# Fringing correction of a round planar cell capacitor

## Statement

A thin conducting disc of radius $a$ lies parallel to a grounded conducting plane at a height $t\ll a$. A uniform dielectric of permittivity $\varepsilon$ fills all the space on the disc's side of the plane. The capacitance between disc and plane is

$$
C=\frac{\pi\varepsilon a^2}{t}+2\varepsilon a\left[\ln\frac{8\pi a}{t}-1+R\right],\tag{1}
$$

where the remainder $R$ tends to zero as $t/a\to0$. The first term is the parallel-plate capacitance $C_0=\pi\varepsilon a^2/t$. The second, taken without $R$, is the edge capacitance $C_{\mathrm e}$. In relative form,

$$
C=C_0\left[1+\delta+o\!\left(\frac ta\right)\right],\qquad
\delta=\frac{C_{\mathrm e}}{C_0}=\frac{2t}{\pi a}\left(\ln\frac{8\pi a}{t}-1\right).\tag{2}
$$

The fringing correction $\delta$ is independent of the permittivity. It falls as $(t/a)\ln(a/t)$, which is slower than the aspect ratio $t/a$ itself. The range of validity is set by the four premises below.

## Premises and conventions

SI units are used, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the absolute permittivity. The cylindrical coordinates $r$ and $z$ have their origin on the plane, under the centre of the disc. The aspect ratio is $\eta=t/a$. The symbol $\tilde O(y)$ denotes a quantity bounded, as $\eta\to0$, by a constant times $y$ times a fixed power of $\ln(1/\eta)$.

1. **Dielectric.** The fields are static. The half-space $z>0$ is filled, under, beside and above the disc, by one linear, isotropic, homogeneous dielectric without space charge.
2. **Electrodes.** The unbounded plane $z=0$ is an ideal conductor at zero potential. The disc $r\le a$, $z=t$ is an ideal conductor of zero thickness at the potential $V>0$. There is no other conductor. The potential $\phi$ is bounded and vanishes at infinity.
3. **Small gap.** The result is an expansion for $\eta\to0$.
4. **Matching.** The method of matched asymptotic expansions is used at leading order. Near the rim the potential is replaced by its limit for a straight edge, and above the disc away from the rim by its limit for vanishing height. Each replacement is taken to change the surface charge density by a relative amount of the order of the ratio dropped. That amount is $\tilde O(s/a)$ within a distance $s\gg t$ of the rim for the first replacement, and $\tilde O(t/\ell)$ at a distance $\ell\gg t$ from the rim for the second.

By premise 1 and the axial symmetry, the potential obeys Laplace's equation in the form

$$
\frac{\partial^2\phi}{\partial r^2}+\frac1r\frac{\partial\phi}{\partial r}+\frac{\partial^2\phi}{\partial z^2}=0.\tag{3}
$$

By premise 2 and the maximum principle, $0\le\phi\le V$ throughout the dielectric. Gauss's law gives the free charge per unit area of a conductor as $\sigma=-\varepsilon\,\partial\phi/\partial n$, with the normal $n$ pointing into the dielectric. The capacitance is $C=Q/V$, where $Q$ is the free charge on both faces of the disc together.

## Proof

### Step 1. Division of the charge

Draw a circle of radius $b=a-s$ on the disc. It divides the charge into three parts,

$$
Q=Q_{\mathrm{gap}}+Q_{\mathrm{ring}}+Q_{\mathrm{top}}.\tag{4}
$$

Here $Q_{\mathrm{gap}}$ lies on the lower face inside the circle, $Q_{\mathrm{top}}$ on the upper face inside the circle, and $Q_{\mathrm{ring}}$ on both faces of the ring $b<r\le a$.

The width $s$ of the ring is an auxiliary length, on which $Q$ cannot depend. We choose $s=(at^2)^{1/3}$, so that

$$
\frac ts=\eta^{1/3},\qquad \frac sa=\eta^{2/3},\qquad \frac{s^2}{at}=\eta^{1/3}.\tag{5}
$$

All three ratios tend to zero. The ring is thus wide compared with the gap and narrow compared with the radius. To fix the constant in the bracket of (1), each of the three charges must be found with an error that vanishes in comparison with $\varepsilon Va$.

### Step 2. The lower face inside the circle

In the cylinder $r<a$, $0<z<t$, the difference $\phi-Vz/t$ satisfies (3) and vanishes on both electrodes. It can therefore be expanded in the functions $\sin(n\pi z/t)$, $n=1,2,\dots$ Equation (3) turns into the modified Bessel equation of order zero for each radial factor, and regularity on the axis selects the solution $I_0(n\pi r/t)$. Hence

$$
\phi=\frac{Vz}{t}+\sum_{n=1}^\infty A_n\frac{I_0(n\pi r/t)}{I_0(n\pi a/t)}\sin\frac{n\pi z}{t}.\tag{6}
$$

The $A_n$ are the Fourier sine coefficients of $\phi-Vz/t$ on the surface $r=a$. Both $\phi$ and $Vz/t$ lie between $0$ and $V$, so their difference is at most $V$ in magnitude, and $|A_n|\le2V$.

On the lower face the normal points downward, so $\sigma=\varepsilon\,\partial\phi/\partial z$ at $z=t$. Integrating over $r<b$ with $\int_0^b k\,I_0(kr)\,r\,dr=b\,I_1(kb)$ gives

$$
Q_{\mathrm{gap}}=\frac{\pi\varepsilon Vb^2}{t}+2\pi\varepsilon b\sum_{n=1}^\infty(-1)^nA_n\frac{I_1(n\pi b/t)}{I_0(n\pi a/t)}.
$$

Every argument in this sum tends to infinity as $\eta\to0$. The large-argument form $I_\nu(y)\sim e^y/\sqrt{2\pi y}$ reduces the ratio of Bessel functions to $\sqrt{a/b}\,e^{-n\pi s/t}$. The sum is then bounded by a geometric series, and

$$
Q_{\mathrm{gap}}=\frac{\pi\varepsilon V(a-s)^2}{t}+\varepsilon Va\,O\!\left(e^{-\pi s/t}\right).\tag{7}
$$

The disturbance caused by the rim thus decays into the gap over the length $t/\pi$.

### Step 3. The potential near the rim

Let $x=r-a$ be the outward distance from the rim. The middle term of (3) becomes $(a+x)^{-1}\partial\phi/\partial x$. When $x$ and $z$ are measured in units of $t$, this term carries a factor $\eta$ relative to the other two and drops out in the limit. What remains is the two-dimensional Laplace equation for a half-plate $x\le0$, $z=t$ at the potential $V$ above the grounded line $z=0$.

This problem is solved by the conformal map

$$
\zeta=x+iz=\frac t\pi\left(1+w+e^w\right),\qquad w=u+iv,\qquad 0<v<\pi.\tag{8}
$$

The map is one-to-one. Its derivative $d\zeta/dw=(t/\pi)(1+e^w)$ has the positive imaginary part $(t/\pi)e^u\sin v$ inside the strip. The difference $\zeta(w_2)-\zeta(w_1)$ equals $w_2-w_1$ times the mean of that derivative along the segment joining the two points, so it cannot vanish for $w_2\ne w_1$.

The two sides of the strip go over into the two electrodes:

- On $v=0$ we have $z=0$ and $x=(t/\pi)(1+u+e^u)$, which runs through all real values. This side is the grounded plane.
- On $v=\pi$ we have $z=t$ and $x=(t/\pi)(1+u-e^u)$, which rises from $-\infty$ to $0$ at $u=0$ and then returns to $-\infty$. This side is the half-plate, traversed twice, with the edge at $u=0$.

At $v=\pi$ the derivative $\partial z/\partial v=(t/\pi)(1-e^u)$ is positive for $u<0$ and negative for $u>0$. Interior points next to this side therefore lie below the plate for $u<0$ and above it for $u>0$. Negative $u$ labels the lower face and positive $u$ the upper face.

The strip is thus mapped onto the dielectric. The function

$$
\phi=\frac V\pi\,v=\frac V\pi\,\operatorname{Im}w(\zeta)\tag{9}
$$

is harmonic, being the imaginary part of an analytic function, and it takes the values $0$ and $V$ on the two electrodes. By the Phragmén–Lindelöf principle, a bounded harmonic function that vanishes on both sides of a strip is zero. Since the potential is bounded, no other solution can be added to (9).

### Step 4. The charge on the ring

The field strength belonging to (9) is $(V/\pi)\,|dw/d\zeta|$. On the plate, where $e^w=-e^u$, the charge density and the distance $\ell=-x$ from the edge are

$$
\sigma=\frac{\varepsilon V}{t\,|e^u-1|},\qquad \ell=\frac t\pi\left(e^u-u-1\right).\tag{10}
$$

Since $|d\ell|=(t/\pi)\,|e^u-1|\,|du|$, the charge on an element of the plate, per unit length of edge, is

$$
\sigma\,|d\ell|=\frac{\varepsilon V}{\pi}\,|du|.
$$

The density diverges at the edge, but the charge is spread uniformly in $u$ and is therefore finite. The charge per unit length on both faces within the distance $s$ of the edge is

$$
\lambda=\frac{\varepsilon V}{\pi}\,(u_+-u_-),\tag{11}
$$

where $u_-<0$ and $u_+>0$ are the two roots of

$$
e^u-u-1=S,\qquad S=\frac{\pi s}{t}.\tag{12}
$$

By (5), $S$ tends to infinity, and both roots can be expanded.

For the lower face, write (12) as $u_-=-S-1+e^{u_-}$. Because $e^{u_-}<1$, it follows that $u_-<-S$, and hence $e^{u_-}<e^{-S}$. Thus

$$
-u_-=S+1+O\!\left(e^{-S}\right).\tag{13}
$$

For the upper face, write (12) as $u_+=\ln(S+1+u_+)$. The inequality $e^u\ge1+u+u^2/2$ for $u\ge0$ gives $u_+\le\sqrt{2S}$. Inserting this bound in the logarithm shows that $u_+=O(\ln S)$, and so

$$
u_+=\ln S+\ln\!\left(1+\frac{1+u_+}{S}\right)=\ln S+O\!\left(\frac{\ln S}{S}\right).\tag{14}
$$

The charge on the ring is $\lambda$ times the circumference $2\pi a$, with two corrections. The circumference varies across the ring by the fraction $s/a$, and by premise 4 the curvature changes the density by a relative amount $\tilde O(s/a)$. Since $2\pi a\lambda$ is of order $\varepsilon Va\,s/t$, both corrections are covered by $\varepsilon Va\,\tilde O(s^2/at)$. Equations (11), (13) and (14) then give

$$
Q_{\mathrm{ring}}=2\varepsilon Va\left[\frac{\pi s}{t}+1+\ln\frac{\pi s}{t}+\tilde O\!\left(\frac ts\right)+\tilde O\!\left(\frac{s^2}{at}\right)\right].\tag{15}
$$

### Step 5. The charge density on the upper face

Now let $t\to0$ at fixed $r$ and $z$. The disc sinks into the plane, and the limiting potential $\Phi$ solves a Dirichlet problem in the half-space $z>0$. Its boundary value is $V$ for $r<a$ and $0$ for $r>a$. The bounded solution is given by Poisson's integral for the half-space,

$$
\Phi(\mathbf r,z)=\frac{V}{2\pi}\int_{r'<a}\frac{z\,d^2r'}{\left(|\mathbf r-\mathbf r'|^2+z^2\right)^{3/2}},\tag{16}
$$

where $\mathbf r$ and $\mathbf r'$ are vectors in the plane.

Taken over the whole plane, the integral in (16) equals $2\pi\int_0^\infty z\rho\,(\rho^2+z^2)^{-3/2}d\rho=2\pi$. Therefore $V-\Phi$ is the same expression integrated over $r'>a$. For a point with $r<a$ that integrand has no singularity as $z\to0$, so we may divide by $z$ and take the limit under the integral sign. The density on the upper face is

$$
\sigma_+(r)=\varepsilon\lim_{z\to0}\frac{V-\Phi}{z}=\frac{\varepsilon V}{2\pi}\int_{r'>a}\frac{d^2r'}{|\mathbf r-\mathbf r'|^3}.\tag{17}
$$

Introduce polar coordinates $\rho,\psi$ centred on the point $\mathbf r$, with $\psi$ measured from the outward radial direction. The ray at the angle $\psi$ meets the rim at the distance $\rho_0$ that satisfies $\rho_0^2+2r\rho_0\cos\psi+r^2=a^2$. The positive root and its reciprocal are

$$
\rho_0=\sqrt{a^2-r^2\sin^2\psi}-r\cos\psi,\qquad
\frac1{\rho_0}=\frac{\sqrt{a^2-r^2\sin^2\psi}+r\cos\psi}{a^2-r^2}.
$$

The radial integral in (17) is $\int_{\rho_0}^\infty\rho^{-2}d\rho=1/\rho_0$. In the angular integral the term in $\cos\psi$ gives zero, and the square root gives a complete elliptic integral. We write these integrals in terms of the parameter $m$, the square of the modulus:

$$
K(m)=\int_0^{\pi/2}\frac{d\psi}{\sqrt{1-m\sin^2\psi}},\qquad
E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\psi}\;d\psi.
$$

Over a full turn the square root integrates to $4aE(r^2/a^2)$, so that

$$
\sigma_+(r)=\frac{2\varepsilon Va}{\pi}\,\frac{E(r^2/a^2)}{a^2-r^2}.\tag{18}
$$

This density joins that of the edge solution. For $\ell=a-r\ll a$ we have $E\to1$ and $a^2-r^2\to2a\ell$, so (18) tends to $\varepsilon V/(\pi\ell)$. On the upper face, (10) can be written as $\sigma=\varepsilon V/(\pi\ell+tu)$, and by (14) $u$ grows logarithmically with $\ell/t$. For $\ell\gg t$ this also tends to $\varepsilon V/(\pi\ell)$. The two limits, found independently, therefore agree in the overlap:

$$
\sigma\simeq\frac{\varepsilon V}{\pi\ell}\qquad(t\ll\ell\ll a).\tag{19}
$$

### Step 6. The upper face inside the circle

Integrate (18) over $r<b$ and substitute $m=r^2/a^2$, with $m_b=b^2/a^2$:

$$
\int_0^b2\pi r\,\sigma_+\,dr=4\varepsilon Va\int_0^{m_b}\frac{E(m)}{2(1-m)}\,dm.
$$

Legendre's formulas for the derivatives of the complete elliptic integrals are

$$
\frac{dK}{dm}=\frac{E-(1-m)K}{2m(1-m)},\qquad \frac{dE}{dm}=\frac{E-K}{2m}.
$$

In their difference the terms in $K$ cancel, leaving $d(K-E)/dm=E/[2(1-m)]$, which is the integrand. Since $K(0)=E(0)=\pi/2$,

$$
\int_0^b2\pi r\,\sigma_+\,dr=4\varepsilon Va\left[K(m_b)-E(m_b)\right].\tag{20}
$$

As $m\to1$, the integrals behave as $K\to\tfrac12\ln[16/(1-m)]$ and $E\to1$, each with an error of order $(1-m)\,|\ln(1-m)|$. Here $1-m_b=(2s/a)(1-s/2a)$, and so

$$
K(m_b)-E(m_b)=\frac12\ln\frac{8a}{s}-1+\tilde O\!\left(\frac sa\right).
$$

It remains to bound the effect of the finite height. Because $E\le\pi/2$ and $a^2-r^2\ge a\ell$, equation (18) gives $\sigma_+\le\varepsilon V/\ell$. By premise 4 the relative error of this density is $\tilde O(t/\ell)$. Apart from logarithmic factors, the error in the charge is then at most of order $2\pi a\,\varepsilon Vt\int_s^a\ell^{-2}d\ell$, which is less than $2\pi\varepsilon Va\,t/s$. Hence

$$
Q_{\mathrm{top}}=2\varepsilon Va\left[\ln\frac{8a}{s}-2+\tilde O\!\left(\frac sa\right)+\tilde O\!\left(\frac ts\right)\right].\tag{21}
$$

### Step 7. The sum

Insert (7), (15) and (21) in (4), and expand the square in (7). The explicit terms are

$$
\frac{\pi\varepsilon Va^2}{t}-\frac{2\pi\varepsilon Vas}{t}+\frac{\pi\varepsilon Vs^2}{t}
+2\varepsilon Va\left[\frac{\pi s}{t}+1+\ln\frac{\pi s}{t}+\ln\frac{8a}{s}-2\right].
$$

The term $-2\pi\varepsilon Vas/t$ cancels the first term of the bracket. The two logarithms combine to $\ln(8\pi a/t)$, from which $s$ has disappeared, and the constants add to $-1$. The term $\pi\varepsilon Vs^2/t$ equals $\varepsilon Va$ times $\pi s^2/(at)$, so it belongs with the error terms of (15).

By (5), every error term is $\varepsilon Va\,\tilde O(\eta^{1/3})$ or smaller. A positive power of $\eta$ times a fixed power of $\ln(1/\eta)$ tends to zero. Dividing by $V$ therefore gives

$$
C=\frac{\pi\varepsilon a^2}{t}+2\varepsilon a\left[\ln\frac{8\pi a}{t}-1+R\right],\qquad R\to0\quad\text{as}\quad\eta\to0,
$$

which is (1). Taking out the factor $C_0$, with $2\varepsilon a/C_0=2t/(\pi a)$, gives (2). ∎

## Consequences

**Share of each face.** The lower face carries $Q_{\mathrm{gap}}$ and the part of the ring charge that comes from $-u_-$. The upper face carries $Q_{\mathrm{top}}$ and the part that comes from $u_+$. The length $s$ cancels in each sum separately. To the order of (1), the charges per unit voltage are

$$
C_{\mathrm{lower}}=C_0+2\varepsilon a,\qquad
C_{\mathrm{upper}}=2\varepsilon a\left(\ln\frac{8\pi a}{t}-2\right).\tag{22}
$$

The excess on the lower face equals the charge of the uniform gap field on an added rim of width $t/\pi$. The whole logarithm belongs to the upper face. It is the integral of the density (19) along the circumference and over distances from the order of $t$ to the order of $a$.

**Edge capacitance per unit length.** Dividing $C_{\mathrm e}$ by the circumference gives

$$
\frac{C_{\mathrm e}}{2\pi a}=\frac\varepsilon\pi\left(\ln\frac{8\pi a}{t}-1\right).\tag{23}
$$

At fixed gap this grows by $(\varepsilon/\pi)\ln2$ each time the radius is doubled. Under the premises above, $C$ therefore cannot be written as an area term plus a perimeter term with coefficients that are both independent of the radius.

**Scaling.** From (2), $\delta(\eta/2)=\tfrac12\delta(\eta)+(\eta/\pi)\ln2$. Halving the gap at fixed radius thus leaves more than half of the relative correction. Shrinking radius and gap by a common factor multiplies $C_0$ and $C_{\mathrm e}$ by that factor and leaves $\delta$ unchanged.

The fringing correction falls more slowly than the excess on the lower face, which is proportional to $\eta$, so the upper face carries a growing share of it as the gap narrows. The curves show $\delta$ from (2) and its two parts from (22), divided by $C_0$ and taken without the remainder $R$; they depend on the aspect ratio alone. The ratio $\delta/\eta$ rises from 2.9 at $\eta$ = 0.1 to 7.3 at $\eta$ = 1 × 10⁻⁴.

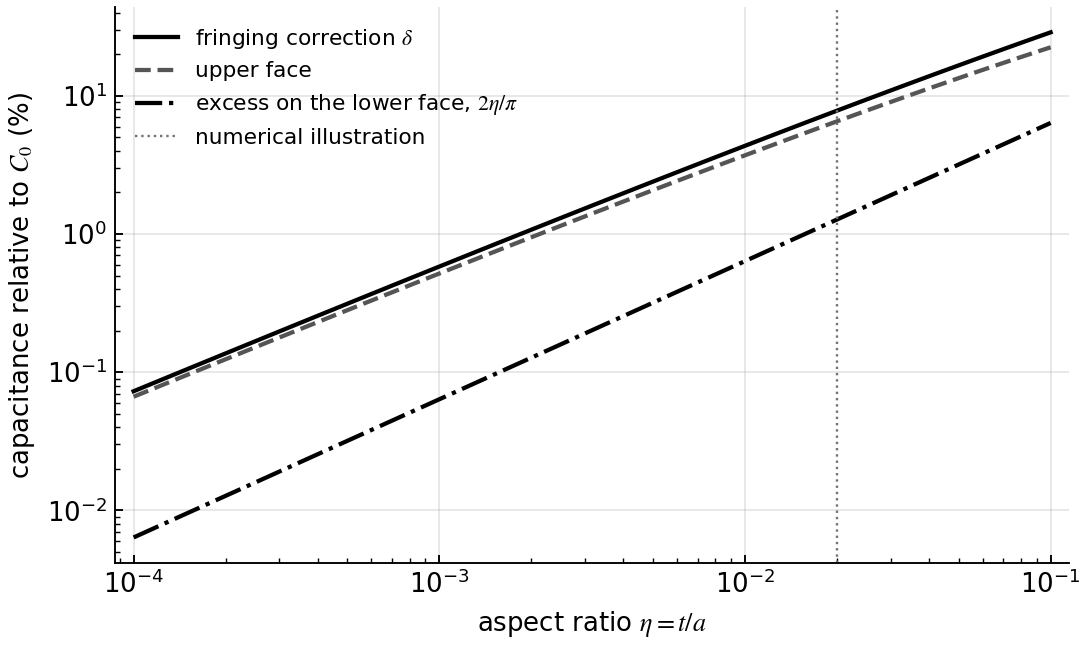

**Effective radius.** A parallel-plate capacitor of radius $a+\Delta$ without fringing has the capacitance $C_0+2\pi\varepsilon a\Delta/t+\pi\varepsilon\Delta^2/t$. The second term equals $C_{\mathrm e}$ when

$$
\Delta=\frac t\pi\left(\ln\frac{8\pi a}{t}-1\right).\tag{24}
$$

The third term is then $\varepsilon a\,\tilde O(\eta)$ and can be absorbed in $R$. To the order of (1), fringing acts as an enlargement of the radius by $\Delta$.

**Apparent thickness.** If the parallel-plate formula is solved for the gap using the full capacitance, it returns $t_{\mathrm{app}}=\pi\varepsilon a^2/C$. To the order of (2), this is $t_{\mathrm{app}}=t/(1+\delta)$, which is smaller than the true gap.

## Numerical illustration

Take a round plate of radius 1 µm on 20 nm of SiO₂ over a conducting plane, with the same oxide beside and above the plate. The oxide is represented by a model dielectric with an assumed relative permittivity of 3.9. The capacitances below are those of this model, while $\delta$, $\Delta$ and $t_{\mathrm{app}}$ follow from the geometry alone.

The aspect ratio $\eta$ is 0.020, and $\ln(8\pi a/t)$ is 7.136. Equations (1) and (22), evaluated without the remainder $R$, give the following values.

| Contribution | Formula | Value (fF) |
|---|---|---|
| Parallel plate, $C_0$ | $\pi\varepsilon a^2/t$ | 5.424 |
| Excess on the lower face | $2\varepsilon a$ | 0.069 |
| Upper face | $2\varepsilon a\,[\ln(8\pi a/t)-2]$ | 0.355 |
| Edge capacitance, $C_{\mathrm e}$ | $2\varepsilon a\,[\ln(8\pi a/t)-1]$ | 0.424 |
| Total, $C$ | $C_0+C_{\mathrm e}$ | 5.848 |

The fringing correction $\delta$ is 7.81 %, which is 3.91 times the aspect ratio. The upper face holds 83.7 % of the edge charge. By (24) the plate acts as if its radius were larger by 39.1 nm, a length greater than the gap itself. The parallel-plate formula applied to the total capacitance would return an oxide thickness of 18.6 nm in place of 20 nm.